\section{Two electron beams in one gap}

Two cathodes face each other, and electrons cross the gap between them in both directions. The electrons form two beams of equal density and opposite velocity. This tutorial derives the growth of small electrostatic disturbances on the beams. With $\omega_b$ the plasma frequency of one beam and $\pm v_0$ the beam velocities, the results are
\begin{equation}
0<kv_0<\sqrt2\,\omega_b \quad\text{(exponential growth)},\qquad
\gamma_{\max}=\frac{\omega_b}{2}\ \text{ at }\ kv_0=\frac{\sqrt3}{2}\,\omega_b ,
\label{eq:result}
\end{equation}
where $k$ is the wave number and $\gamma$ the growth rate of the amplitude.

\section{Premises and conventions}

The $x$ axis is normal to the cathodes. The derivation rests on these premises:
\begin{enumerate}
\item All quantities vary along $x$ alone, and all electron velocities and electric fields point along $x$. A static magnetic field, if present, is parallel to $x$, so it exerts no force on these electrons.
\item The electrons consist of two cold beams, labelled $s=+1$ and $s=-1$. Cold means that each beam has a single velocity at each position, so it has no pressure. Unperturbed, each beam has density $n_0$ and velocity $sv_0$, with $v_0>0$. There are no other electrons.
\item The ions are immobile and supply a uniform positive charge density $2en_0$.
\item Collisions, ionisation and particle losses are left out, and the electrons obey nonrelativistic mechanics.
\item Disturbances are small, so products of two disturbed quantities are dropped.
\end{enumerate}

SI units are used. The elementary charge $e$ is positive, an electron has charge $-e$ and mass $m$, and $\varepsilon_0$ is the vacuum permittivity. The plasma frequency is defined for one beam:
\begin{equation}
\omega_b^2=\frac{n_0e^2}{\varepsilon_0 m}.
\label{eq:wb}
\end{equation}
It is an angular frequency. Waves are written as $\exp[i(kx-\omega t)]$ with real $k>0$. Since $|\exp(-i\omega t)|=\exp(t\,\mathrm{Im}\,\omega)$, a wave grows when $\mathrm{Im}\,\omega>0$, and then $\gamma=\mathrm{Im}\,\omega$.

\section{From the beam equations to the dispersion relation}

Conservation of particles, Newton's law and Gauss's law read
\begin{equation}
\frac{\partial n_s}{\partial t}+\frac{\partial (n_sv_s)}{\partial x}=0,\qquad
\frac{\partial v_s}{\partial t}+v_s\frac{\partial v_s}{\partial x}=-\frac{eE}{m},
\label{eq:fluid}
\end{equation}
\begin{equation}
\frac{\partial E}{\partial x}=\frac{e}{\varepsilon_0}\left(2n_0-n_+-n_-\right).
\label{eq:gauss}
\end{equation}
The uniform state $n_s=n_0$, $v_s=sv_0$, $E=0$ satisfies all of them. Now set $n_s=n_0+\tilde n_s$ and $v_s=sv_0+\tilde v_s$, and keep the terms of first order:
\begin{equation}
\left(\frac{\partial}{\partial t}+sv_0\frac{\partial}{\partial x}\right)\tilde n_s=-n_0\frac{\partial\tilde v_s}{\partial x},\qquad
\left(\frac{\partial}{\partial t}+sv_0\frac{\partial}{\partial x}\right)\tilde v_s=-\frac{eE}{m},
\label{eq:lin}
\end{equation}
\begin{equation}
\frac{\partial E}{\partial x}=-\frac{e}{\varepsilon_0}\left(\tilde n_++\tilde n_-\right).
\label{eq:lingauss}
\end{equation}

For a wave, $\partial/\partial t$ becomes $-i\omega$ and $\partial/\partial x$ becomes $ik$. The operator in brackets becomes $-i\Omega_s$, where
\begin{equation}
\Omega_s=\omega-skv_0
\end{equation}
is the frequency seen by an observer who moves with beam $s$. For $\Omega_s\neq0$, the second equation in \eqref{eq:lin} gives the velocity, and the first then gives the density:
\begin{equation}
\tilde v_s=-\frac{ieE}{m\Omega_s},\qquad
\tilde n_s=\frac{kn_0\tilde v_s}{\Omega_s}=-\frac{iekn_0E}{m\Omega_s^2}.
\label{eq:response}
\end{equation}
The case $\Omega_s=0$ for one beam yields no wave. The velocity equation of that beam requires $E=0$, and its density equation requires $\tilde v_s=0$. The other beam has a nonzero $\Omega$, so with $E=0$ its disturbances vanish by \eqref{eq:response}. Equation \eqref{eq:lingauss} then makes the remaining density disturbance vanish too.

Insert \eqref{eq:response} into \eqref{eq:lingauss}:
\begin{equation}
ikE=ik\,\omega_b^2\left(\frac1{\Omega_+^2}+\frac1{\Omega_-^2}\right)E .
\end{equation}
If $E$ were zero, \eqref{eq:response} would make every disturbance zero. A wave therefore has $E\neq0$, and division by $ikE$ gives the dispersion relation
\begin{equation}
1=\omega_b^2\left[\frac1{(\omega-kv_0)^2}+\frac1{(\omega+kv_0)^2}\right].
\label{eq:disp}
\end{equation}

\section{Solving for the frequency}

Measure frequencies in units of $\omega_b$ by setting
\begin{equation}
\kappa=\frac{kv_0}{\omega_b},\qquad X=\frac{\omega^2}{\omega_b^2}.
\end{equation}
The two fractions in \eqref{eq:disp} have the common denominator $(X-\kappa^2)^2$, and their numerators add up to $2(X+\kappa^2)$. Hence
\begin{equation}
(X-\kappa^2)^2=2(X+\kappa^2).
\label{eq:poly}
\end{equation}
Multiplication by the denominator has added no false root: $X=\kappa^2$ would make the left side zero and the right side $4\kappa^2>0$. Expanding \eqref{eq:poly} gives a quadratic equation in $X$,
\begin{equation}
X^2-2(1+\kappa^2)X+\kappa^2(\kappa^2-2)=0 .
\label{eq:quad}
\end{equation}
A quarter of its discriminant is $(1+\kappa^2)^2-\kappa^4+2\kappa^2=1+4\kappa^2$, so
\begin{equation}
X_\pm=1+\kappa^2\pm\sqrt{1+4\kappa^2}.
\label{eq:roots}
\end{equation}

Both roots are real, and $X_+$ is positive. It belongs to two real frequencies, which describe waves of constant amplitude. The sign of $X_-$ follows from the product of the roots, which is the constant term of \eqref{eq:quad}:
\begin{equation}
X_+X_-=\kappa^2(\kappa^2-2).
\end{equation}
Thus $X_-<0$ for $0<\kappa<\sqrt2$. In this range $\omega=\pm i\omega_b\sqrt{-X_-}$, and the upper sign gives a growing wave with zero real frequency. Its growth rate is
\begin{equation}
\gamma(k)=\omega_b\sqrt{\sqrt{1+4\kappa^2}-1-\kappa^2},\qquad 0<\kappa<\sqrt2 .
\label{eq:gamma}
\end{equation}
For $\kappa\ge\sqrt2$ both roots are nonnegative, all frequencies are real, and no wave grows exponentially. This proves the first statement in \eqref{eq:result}.

\section{The largest growth rate}

Completing a square gives the maximum. Let $S=\sqrt{1+4\kappa^2}$, so that $\kappa^2=(S^2-1)/4$. The square of \eqref{eq:gamma} becomes
\begin{equation}
\frac{\gamma^2}{\omega_b^2}=S-1-\frac{S^2-1}{4}
=\frac{1-(S-2)^2}{4}.
\label{eq:square}
\end{equation}
The right side is largest when $S=2$. Then $1+4\kappa^2=4$, so $\kappa=\sqrt3/2$, and $\gamma^2/\omega_b^2=1/4$. This proves the second statement in \eqref{eq:result}. The wavelength of fastest growth is
\begin{equation}
\lambda_{\max}=\frac{2\pi}{k}=\frac{4\pi v_0}{\sqrt3\,\omega_b}.
\label{eq:lambda}
\end{equation}

For long waves, $\sqrt{1+4\kappa^2}=1+2\kappa^2+O(\kappa^4)$. Equation \eqref{eq:gamma} then gives $\gamma/(kv_0)\to1$ as $\kappa\to0$. In the same limit $X_+\to2$, so the oscillating waves approach the frequency $\sqrt2\,\omega_b$. This is the plasma frequency of the total density $2n_0$.

\section{Growth between reflecting ends}

The wave solution extends to a gap of length $L$ if the ends satisfy suitable conditions. Let the planes $x=0$ and $x=L$ reflect each electron without delay and without loss of speed, and let them be held at equal potentials. An electron that arrives with velocity $v$ leaves with velocity $-v$, and the arriving flux equals the leaving flux. To first order, the two beams must therefore satisfy
\begin{equation}
\tilde v_++\tilde v_-=0,\qquad \tilde n_+=\tilde n_-\qquad\text{at } x=0 \text{ and } x=L.
\label{eq:bc}
\end{equation}

Try the potential disturbance
\begin{equation}
\tilde\phi=\phi_1e^{\gamma t}(\cos kx-1),\qquad k=\frac{2\pi j}{L},\quad j=1,2,3,\dots
\label{eq:phi}
\end{equation}
It vanishes at both ends, as equal fixed potentials require. The field is $E=-\partial\tilde\phi/\partial x=k\phi_1e^{\gamma t}\sin kx$. With the abbreviation
\begin{equation}
A=\frac{ek\phi_1}{m(\gamma^2+k^2v_0^2)},
\end{equation}
the equations \eqref{eq:lin} have the solution
\begin{equation}
\tilde v_s=Ae^{\gamma t}\left(skv_0\cos kx-\gamma\sin kx\right),
\label{eq:vsol}
\end{equation}
\begin{equation}
\tilde n_s=\frac{n_0kA\,e^{\gamma t}}{\gamma^2+k^2v_0^2}
\left[(\gamma^2-k^2v_0^2)\cos kx+2skv_0\gamma\sin kx\right].
\label{eq:nsol}
\end{equation}
To verify the velocity, apply $\partial/\partial t+sv_0\,\partial/\partial x$ to \eqref{eq:vsol}. The cosine terms cancel, and because $s^2=1$ the sine terms add up to $-A(\gamma^2+k^2v_0^2)e^{\gamma t}\sin kx=-eE/m$. The same operator acting on \eqref{eq:nsol} gives
\begin{equation}
n_0kA\,e^{\gamma t}\left(\gamma\cos kx+skv_0\sin kx\right)=-n_0\frac{\partial\tilde v_s}{\partial x}.
\end{equation}

At both ends $\sin kx=0$ and $\cos kx=1$. The velocities are then opposite and the densities equal, so \eqref{eq:bc} holds. In the sum of the two densities the sine terms cancel, and \eqref{eq:lingauss} becomes
\begin{equation}
(\gamma^2+k^2v_0^2)^2=2\omega_b^2\,(k^2v_0^2-\gamma^2).
\label{eq:gapdisp}
\end{equation}
This is \eqref{eq:poly} with $X=-\gamma^2/\omega_b^2$. The growth rates of these gap modes are therefore given by \eqref{eq:gamma} at the discrete wave numbers in \eqref{eq:phi}.

Equation \eqref{eq:gapdisp} also shows the feedback behind the growth. Its left side is positive, so $\gamma<kv_0$. By \eqref{eq:nsol}, the sum $\tilde n_++\tilde n_-$ then has its minimum where the potential has its maximum. The net charge there is positive, and by Gauss's law it sustains the potential maximum that thinned out the electrons.

\section{Illustration: a facing-target gap with titanium cathodes}

Consider a model sputtering gap of length $L=$ 10 cm between two titanium cathodes at equal potential. The beam energy is assumed to be $W_b=$ 400 eV, and the density of each beam is assumed to be $n_0=$ 10⁹ cm$^{-3}$. Each cathode sheath has an assumed potential drop of 500 V. The beam energy is smaller than the energy needed to cross this drop, so each sheath turns the beam electrons back. The model replaces each sheath by a reflecting plane and applies the premises above between the planes. No property of titanium enters once these parameters are set, and the results belong to the model.

The beam speed and plasma frequency are
\begin{equation}
v_0=\sqrt{\frac{2W_b}{m}},\qquad \omega_b=\sqrt{\frac{n_0e^2}{\varepsilon_0m}} .
\end{equation}
They evaluate to $v_0=$ 11.9 mm/ns and $\omega_b=$ 1.78 ns$^{-1}$. By \eqref{eq:result} and \eqref{eq:lambda}, the largest growth rate over all wave numbers is 0.8920 ns$^{-1}$, at a wavelength of 4.82 cm.

The gap modes have $\kappa_j=2\pi jv_0/(L\omega_b)$. Equation \eqref{eq:gamma} gives their growth rates:

\begin{center}
\begin{tabular}{ccc}
\hline
$j$ & $\kappa_j$ & $\gamma_j$ in ns$^{-1}$ \\
\hline
1 & 0.418 & 0.6397 \\
2 & 0.836 & 0.8908 \\
3 & 1.25 & 0.6381 \\
4 & 1.67 & no exponential growth \\
\hline
\end{tabular}
\end{center}

The first three modes lie below the limit $\kappa=\sqrt2$, and the fourth lies above it. Since $\kappa_j$ increases with $j$, all higher modes of this family are stable as well. The mode $j=2$, with two wavelengths in the gap, grows fastest. Its amplitude rises by a factor $\mathrm e=\exp(1)$ in $1/\gamma_2=$ 1.12 ns. A beam electron crosses the gap in $L/v_0=$ 8.43 ns. During one crossing the mode therefore goes through $\gamma_2L/v_0=$ 7.51 such rises, provided that its amplitude stays small enough for the linear equations.

How close do the growing gap modes come to the largest growth rate that the beams allow? The curve shows $\gamma$ against $\kappa$ for $W_b=$ 400 eV and $n_0=$ 10⁹ cm$^{-3}$, and the points mark the growing modes of the gap with $L=$ 10 cm. The mode $j=2$ lies almost at the maximum, while $j=1$ and $j=3$ lie on opposite sides of it with nearly equal growth rates.

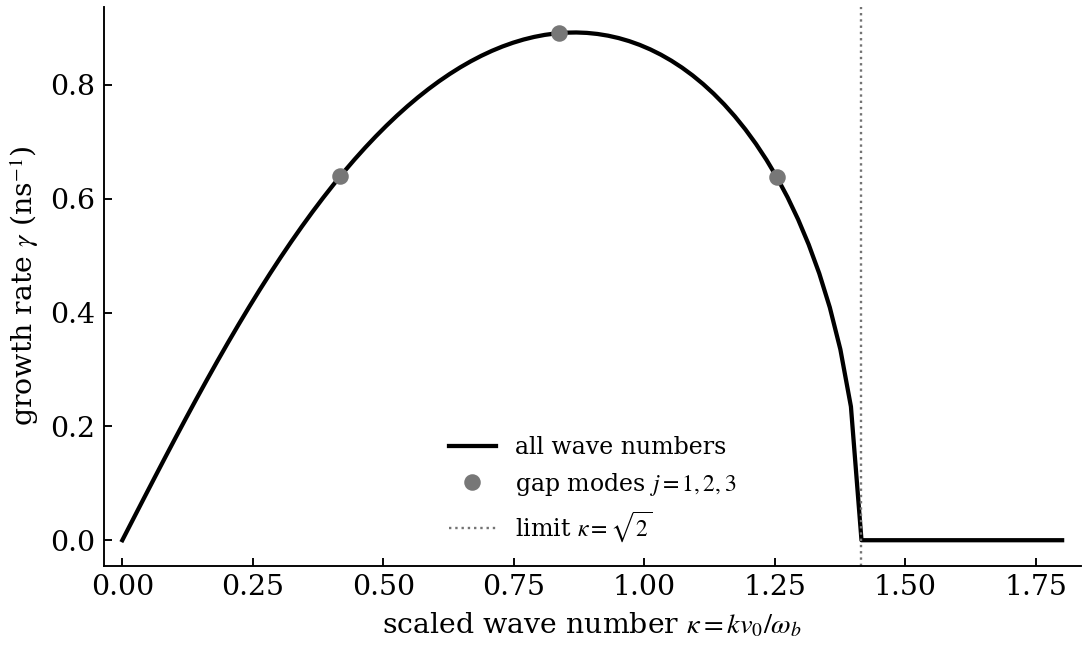

